Conventions. Set ħ = 1 and call time τ. The electrons live on a finite lattice and have a real, spin-independent Hamiltonian H. Its singlet eigenstates |k⟩, with ground state |0⟩, are real and nondegenerate, and ω_k = E_k − E_0. "Exact" refers to these interacting states. Sums over k and l run over excited states. A, B and B′ are real site potentials, with A_mn = ⟨m|A|n⟩, A_k = ⟨0|A|k⟩ and Ā = A − A_00. The same elements of the site densities form the vectors ρ_mn and ρ_k.

The perturbation is B exp(−iντ) + B′ exp(−iν′τ). For any response, an unprimed symbol is the amplitude linear in B and a primed symbol the amplitude linear in B′. A doubly primed symbol is the amplitude bilinear in both, which oscillates at ω = ν + ν′. The density responses are ρ = χ(ν)B and ρ″ = χ⁽²⁾(ν,ν′){B,B′}. Braces hold the arguments of a bilinear map, and [ , ] is a commutator.

Problem 1. Matrix elements from a double pole

Find the exact second-order response. Show that one of its double poles gives A_mn for two different excited states, and that this element is bounded.

Solution. The density operator obeys the von Neumann equation and is |0⟩⟨0| at zeroth order. Its nonzero first-order elements are

Γ_k0 = B_k/(ν − ω_k),  Γ_0k = −B_k/(ν + ω_k),  (1)

so that

χ(ν) = Σ_k 2ω_k ρ_k ρ_kᵀ/(ν² − ω_k²).  (2)

At second order, ωΓ″ = [H,Γ″] + [B,Γ′] + [B′,Γ]. Between excited states n and m, the part of the source proportional to B_n B′_m has the coefficient

−1/(ν′ + ω_m) − 1/(ν − ω_n) = −(ω − ω_n + ω_m)/((ν − ω_n)(ν′ + ω_m)).

Its numerator cancels the factor ω − ω_n + ω_m that multiplies Γ″_nm. The full set of elements is

Γ″_nm = Γ_n0 Γ′_0m + Γ′_n0 Γ_0m,
Γ″_k0 = Σ_l (B̄_kl Γ′_l0 + B̄′_kl Γ_l0)/(ω − ω_k),
Γ″_0k = −Σ_l (Γ′_0l B̄_lk + Γ_0l B̄′_lk)/(ω + ω_k),

and Γ″_00 = −Σ_k Γ″_kk follows from the conservation of the trace.

Let ν → ω_n and ν′ → −ω_m, with m ≠ n and |ω_n − ω_m| different from every excitation energy. Each term of Γ″_k0 and Γ″_0k then has at most one vanishing denominator. The doubly singular part of the response is therefore

tr(AΓ″) → A_mn Γ_n0 Γ′_0m.  (3)

The states are normalized, so |A_mn| cannot exceed the largest absolute eigenvalue of A, whatever the level spacings.

For a single density variable x, with A = B = B′ = x, the elements above add up to

χ⁽²⁾(ν,ν′) = Σ_(p≠q) Σ_kl x_k x̄_kl x_l/((ω_k + ν_p)(ω_l − ν_q)),  (4)

where p and q label the three frequencies (ν_1, ν_2, ν_3) = (ν, ν′, −ω).

Problem 2. Adiabatic linear response

A closed-shell Kohn–Sham (KS) system has real orbitals φ, occupied (i, j) or virtual (a, b), and the ground-state Hamiltonian h_0. Its density is twice the diagonal of the one-spin density matrix, which at zeroth order is the projector P_0 on the occupied orbitals. In the adiabatic approximation the Hartree–exchange–correlation potential is a function of the instantaneous density. Its first and second derivatives, the kernels f and g, are then independent of frequency. Expand the linear response in modes.

Solution. The first-order equation of motion is

νP = [h_0,P] + [V,P_0],  V = B + fρ.

The density matrix stays a projector, so P has no occupied–occupied or virtual–virtual block. Collect X_ai = P_ai and Y_ai = P_ia in a column ξ = (X, Y), and write B° for the column (B_ai, B_ai) of orbital matrix elements. The ai and ia elements of the equation give

(Λ − νΔ)ξ = −B°.  (5)

Here Δ = diag(1, −1), and Λ has the diagonal blocks ε + K and the off-diagonal blocks K. The diagonal matrix ε holds the orbital energy differences ε_a − ε_i, and

K_ai,bj = 2 Σ_rr′ φ_a(r) φ_i(r) f(r,r′) φ_b(r′) φ_j(r′),

with r and r′ running over sites.

Assume that Λ is positive definite and that the modes are nondegenerate. The problem Λξ_k = ω_k Δξ_k then has real frequencies and a complete, Δ-orthogonal set of eigenvectors. Each ξ_k = (X_k, Y_k) with ω_k > 0 has a partner η_k = (Y_k, X_k) at −ω_k. With the normalization 2ξ_k·Δξ_k = 1,

(Λ − νΔ)⁻¹ = 2 Σ_k (ξ_k ξ_kᵀ/(ω_k − ν) + η_k η_kᵀ/(ω_k + ν)).  (6)

Let P_k be the matrix with the elements ξ_k. Its transpose belongs to η_k, and both have the same density ρ_k. Put B_k = 2ξ_k·B°. Then

P = Σ_k (P_k B_k/(ν − ω_k) − P_kᵀ B_k/(ν + ω_k)).

The coefficients have the form (1). Thus ω_k, B_k and ρ_k are the adiabatic excitation energies, transition moments and transition densities.

Problem 3. The relaxation term and its poles

Carry the adiabatic theory to second order. Extract A_mn by the rule (3) and find where it diverges.

Solution. The projector condition at second order reads P″ = P_0P″ + P″P_0 + PP′ + P′P. It fixes the occupied–occupied and virtual–virtual blocks of P″, which together form

D = (1 − 2P_0)(PP′ + P′P).

The remaining elements make up the relaxation term Z = (P″_ai, P″_ia). The equation of motion is

ωP″ = [h_0,P″] + [V″,P_0] + C,
C = [V,P′] + [V′,P],  V″ = fρ″ + g{ρ,ρ′}.

Split ρ″ into the density of Z and the density ρ_D of D. The first part supplies the blocks K of Λ, as in Problem 2. The rest of V″ is W = fρ_D + g{ρ,ρ′}. The ai and ia elements give (Λ − ωΔ)Z = −R, with the source

R = (W_ai + C_ai, W_ia − C_ia).

Now take the coefficient of the double pole at ν = ω_n, ν′ = −ω_m. The external potentials have no poles, so this amounts to the replacements

P → P_n,  P′ → P_mᵀ,  ρ → ρ_n,  ρ′ → ρ_m,  V → fρ_n,  V′ → fρ_m

in D, C and W. With them,

(Λ − (ω_n − ω_m)Δ)Z = −R,  A_mn = 2(tr(AD) + A°·Z).  (7)

The operator acting on Z is that of linear response, evaluated at the difference of two excitation energies. Insert (6), and define the overlaps r_k⁺ = 2ξ_k·R and r_k⁻ = 2η_k·R. With ω = ω_n − ω_m,

A_mn = 2 tr(AD) + Σ_k A_k (r_k⁺/(ω − ω_k) − r_k⁻/(ω + ω_k)).  (8)

Vary a parameter of H so that |ω_n − ω_m| passes through any excitation energy ω_k, while the premises of Problem 2 continue to hold. The modes, and with them D and R, stay finite. The singular part of (8) is

A_mn ≈ A_k r_k/(|ω_n − ω_m| − ω_k),  (9)

where r_k is r_k⁺ for ω_n > ω_m and r_k⁻ for ω_n < ω_m. The mode k may be the lower of the two states, in which case the higher excitation energy is twice the lower at the resonance.

The element diverges whenever A_k r_k ≠ 0 at the resonance. Such a pole violates the bound of Problem 1 and is unphysical. Problem 6 gives a case in which R is not orthogonal to ξ_k.

Problem 4. The condition on the exact kernel

Assume that a KS system reproduces the exact density through second order, with kernels f(ω) and g(ν,ν′) that may depend on frequency. Let χ_s and χ_s⁽²⁾ be its noninteracting response functions. Take potentials modulo those that leave the density unchanged. Assume that χ⁻¹, χ_s⁻¹, χ_s⁽²⁾ and g are finite near the frequencies used. Show how the pole is cancelled.

Solution. At first order, ρ = χB = χ_sV and V = B + fρ give χ⁻¹ = χ_s⁻¹ − f. At second order,

ρ″ = χ_s(ω)V″ + χ_s⁽²⁾{V,V′},  V″ = f(ω)ρ″ + g(ν,ν′){ρ,ρ′}.

The Hartree potential is linear in the density, so g belongs to the exchange–correlation potential. Define

G_s(ν,ν′){ρ,ρ′} = χ_s⁻¹(ω) χ_s⁽²⁾(ν,ν′){χ_s⁻¹(ν)ρ, χ_s⁻¹(ν′)ρ′}.

Multiplying the equation for ρ″ by χ_s⁻¹(ω) and collecting terms gives

ρ″ = χ(ω)(G_s + g){ρ,ρ′}.

Hence g = G − G_s, where G is built from χ and χ⁽²⁾ in the same way as G_s from χ_s and χ_s⁽²⁾. The double pole (3) yields, with ω = ω_n − ω_m,

ρ_mn = χ(ω)S,  S = (G_s + g)(ω_n, −ω_m){ρ_n,ρ_m}.  (10)

Take ω_n > ω_m and a state k with ρ_k ≠ 0. Near ω = ω_k, equation (2) has the form χ = ρ_kρ_kᵀ/(ω − ω_k) + χ_reg, with χ_reg finite. Therefore

ρ_k (ρ_k·S) = (ω − ω_k)(ρ_mn − χ_reg S).  (11)

The derivation of (10) and (11) also holds for frequency-independent kernels. For them, comparison with (9) shows that r_k = ρ_k·S at the resonance.

In the exact theory ρ_mn is bounded by Problem 1, and so is S = χ⁻¹ρ_mn. By (11), ρ_k·S then vanishes at least linearly in ω − ω_k. At the resonance the exact kernel satisfies

ρ_k·g(ω_n, −ω_m){ρ_n,ρ_m} = −ρ_k·G_s(ω_n, −ω_m){ρ_n,ρ_m}.  (12)

The second-order exchange–correlation potential thus removes the component of the source that would drive mode k.

Now keep the exact linear response but replace g by its static value g(0,0). By (10) and (12), ρ_mn acquires the pole ρ_k r_k/(ω − ω_k), with

r_k = ρ_k·(g(0,0) − g(ω_n, −ω_m)){ρ_n,ρ_m}.  (13)

The weight of this pole is the projection of the frequency dependence that was dropped.

Problem 5. Kohn–Sham response of the asymmetric Hubbard dimer

Two electrons in a singlet occupy two sites, with hopping t > 0, on-site repulsion U > 0 and site-energy difference v. The density variable x is half the difference of the site occupations, and it enters H as vx. In the basis x = 1, 0, −1, H has the diagonal elements U + v, 0, U − v and the element −√2 t between neighbouring basis states. Write ⟨x⟩ = −c for the ground state, and s = √(1 − c²). Find χ_s and G_s, and count the adiabatic modes.

Solution. Each KS electron has the Hamiltonian −tσ_x + v_sσ_z/2, with Pauli matrices σ and KS potential v_s. The gap is ε = √(4t² + v_s²), and matching the density gives c = v_s/ε and s = 2t/ε.

In the orbital basis, σ_z/2 has the diagonal elements −c/2 and c/2 and the off-diagonal element s/2. So x connects the KS ground state to one excited singlet, at energy ε, with x_1² = s²/2 and x̄_11 = c. Equations (2) and (4) give

χ_s(ν) = s²ε/(ν² − ε²),

χ_s⁽²⁾(ν,ν′) = s²cε²(3ε² − Q)/((ε² − ν²)(ε² − ν′²)(ε² − ω²)),

where Q = ν² + νν′ + ν′². Division by χ_s(ν)χ_s(ν′)χ_s(ω) removes the denominators:

G_s(ν,ν′) = −c(3ε² − Q)/(s⁴ε).  (14)

This vanishes for a symmetric dimer, which has c = 0. At a resonance ω_2 = 2ω_1 one has Q = 3ω_1², and

G_s(2ω_1, −ω_1) = 3c(ω_1² − ε²)/(s⁴ε).  (15)

A constant f gives χ(ν) = s²ε/(ν² − ε² − s²εf). The adiabatic dimer has one mode and thus no pair m ≠ n. A second excitation can come from a partner dimer (Problem 6) or from the exact linear response (Problem 7).

Problem 6. The pole in a dimer coupled to a partner

Add a second dimer with density variable y, hopping t_y and the same U. The two interact through wxy, with 0 < w < U, and each keeps its two electrons. Use the adiabatic Hartree–exchange energy

U(1 + ⟨x⟩²)/2 + U(1 + ⟨y⟩²)/2 + w⟨x⟩⟨y⟩.

Choose the site-energy differences as c(ε + U) for the first dimer and wc for the partner, so that ⟨x⟩ = −c and ⟨y⟩ = 0. Find the element x_12 between the two modes and its pole. Evaluate it with t as the unit of energy, for the assumed model parameters U = 2, w = 1 and c = 0.6.

Solution. In the variables (x, y), f has the diagonal elements U and the off-diagonal elements w, and g = 0. Since f is positive definite, so is Λ. Orbital transitions from one dimer to the other have no transition density and drop out. The partner has the gap ε_y = 2t_y and, being symmetric, G_s = 0.

With L = diag(s√ε, √ε_y), the relation χ⁻¹ = χ_s⁻¹ − f becomes χ(ν) = L(ν² − M)⁻¹L. The symmetric matrix M has the elements

M_xx = ε² + Us²ε,  M_yy = ε_y² + Uε_y,  M_xy = ws√(εε_y).

Its eigenvalues are ω_1² < ω_2². With its unit eigenvectors F_k, the transition densities are (x_k, y_k) = LF_k/√(2ω_k). Because M_xy ≠ 0, neither x_1 nor x_2 vanishes. Choose both positive.

The source in (10) is S = (G_s x_1x_2, 0). With ω = ω_2 − ω_1,

x_12 = G_s(ω_2, −ω_1) x_1x_2 Σ_k 2ω_k x_k²/(ω² − ω_k²).  (16)

Let δ = ω_2 − 2ω_1. As δ → 0, the term k = 1 gives x_12 ≈ x_1r_1/δ, and (15) supplies the overlap

r_1 = 2ξ_1·R = 3c(ω_1² − ε²)x_1²x_2/(s⁴ε).  (17)

So R is not orthogonal to ξ_1, provided that the dimer is asymmetric and that the interaction shifts ω_1 away from ε.

The resonance requires one eigenvalue of M to be four times the other, that is, tr M = (5/2)√(det M). For the given parameters ε = 2.50, and the root with ε_y > ε is t_y* = 2.553. There

ω_1 = 3.02,  x_1 = 0.511,  x_2 = 0.0381,  r_1 = 0.0508,

and the residue is x_1r_1 = 0.0260. On either side of the resonance, (16) gives:

t_y − t_y* | δ | x_12
-0.100 | −0.195 | −0.119
-0.010 | −0.0196 | −1.31
-0.001 | −0.00196 | −13.3
0.001 | 0.00196 | 13.3
0.010 | 0.0196 | 1.34
0.100 | 0.196 | 0.143

The eigenvalues of x are 0 and ±1, so any element between normalized states has |x_12| ≤ 1. The four inner rows violate this bound, and the element changes sign through the pole.

The adiabatic element (16) is compared with its pole term x_1r_1/δ and with the exact bound, in absolute value, as t_y passes through t_y* at fixed U = 2, w = 1 and c = 0.6. The two curves merge near the resonance and exceed the bound where |δ| is smaller than about x_1r_1 = 0.0260. Farther out, the full result lies below the pole term for t_y < t_y* and above it for t_y > t_y*.

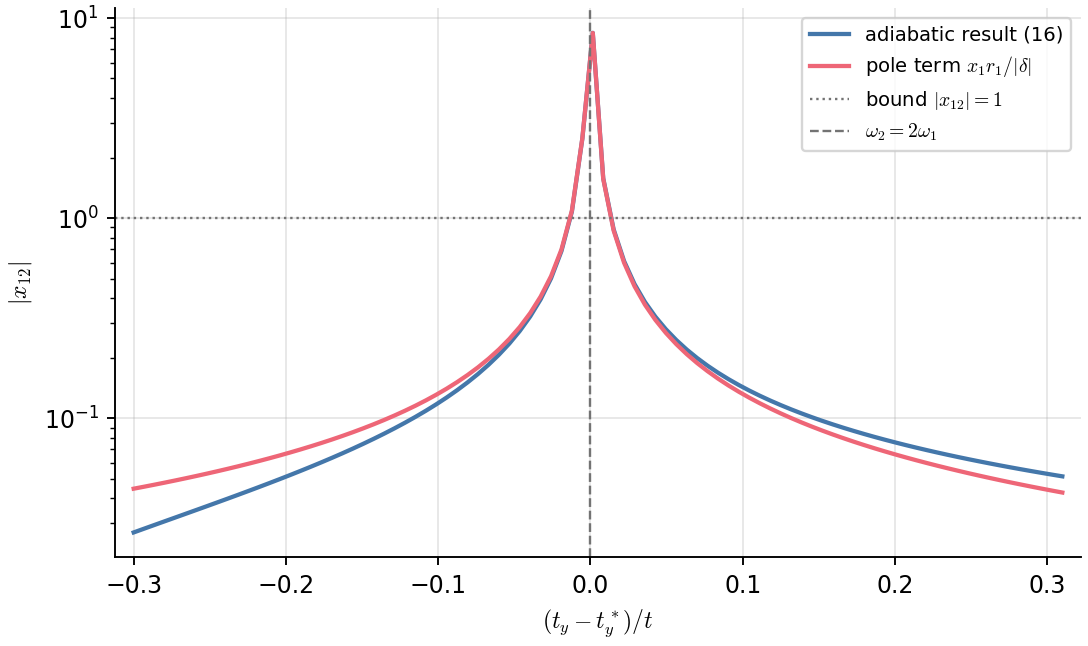

Problem 7. Cancellation in the single dimer

Return to the single dimer, now with its three exact singlets. Find the asymmetry v > 0 at which ω_2 = 2ω_1. Compare the exact kernel g at this resonance with its static value, and find x_12 with each. Use t as the unit of energy and the assumed value U = 2 for the numbers.

Solution. The energies are the roots of

E((E − U)² − v²) − 4t²(E − U) = 0.

They add up to 2U, so they are equally spaced when the middle one is 2U/3. At E = 2U/3 the polynomial equals (2U/3)(U²/9 + 2t² − v²). The resonance therefore lies at

v* = √(2t² + U²/9).

There tr H² = 2U² + 2v*² + 8t² must equal 3(2U/3)² + 2ω_1², which gives ω_1² = 6t² + 4U²/9.

The eigenvector of energy E is proportional to (√2 t/(U + v − E), 1, √2 t/(U − v − E)). Choose the signs of the excited states so that x_1 and x_2 are positive. At v* = 1.56 one finds ω_1 = 2.79 and

x_00 = −0.293,  x_11 = −0.536,  x_22 = 0.829,
x_1 = 0.538,  x_2 = 0.121,  x_12 = 0.408.

The KS system with this density has c = 0.293 and ε = 2.09.

With one density variable, (10) reads

x_12 = χ(ω_2 − ω_1) x_1x_2 (G_s + g)(ω_2, −ω_1).  (18)

Near the resonance χ(ω_2 − ω_1) ≈ x_1²/δ. The exact kernel therefore obeys

(G_s + g)(ω_2, −ω_1) ≈ x_12 δ/(x_1³x_2),

and this zero cancels the pole of χ. At δ = 0, equation (15) gives

g(2ω_1, −ω_1) = −3c(ω_1² − ε²)/(s⁴ε) = −1.71.

The static kernel follows from g = G − G_s. Equations (2) and (4) give

χ(0) = −2 Σ_k x_k²/ω_k = −0.213,
χ⁽²⁾(0,0) = 6 Σ_kl x_k x̄_kl x_l/(ω_kω_l) = −0.0306,

and with (14),

g(0,0) = χ⁽²⁾(0,0)/χ(0)³ + 3cε/s⁴ = 5.38.

The two values of g have opposite signs, so the exact kernel of the dimer depends on frequency, and its static value does not satisfy (12). If g(0,0) is used in (18), equation (13) gives the pole

x_12 ≈ x_1³x_2 (g(0,0) − g(2ω_1, −ω_1))/δ = 0.134/δ.

At v = v* + 0.01, with all quantities recomputed, δ = 0.0161. Equation (18) with the static kernel then gives x_12 = 8.28, beyond the bound of 1, whereas the exact element is 0.406. In the asymmetric dimer the pole thus survives even when χ and the static g are exact, and it is the frequency dependence of g that cancels it.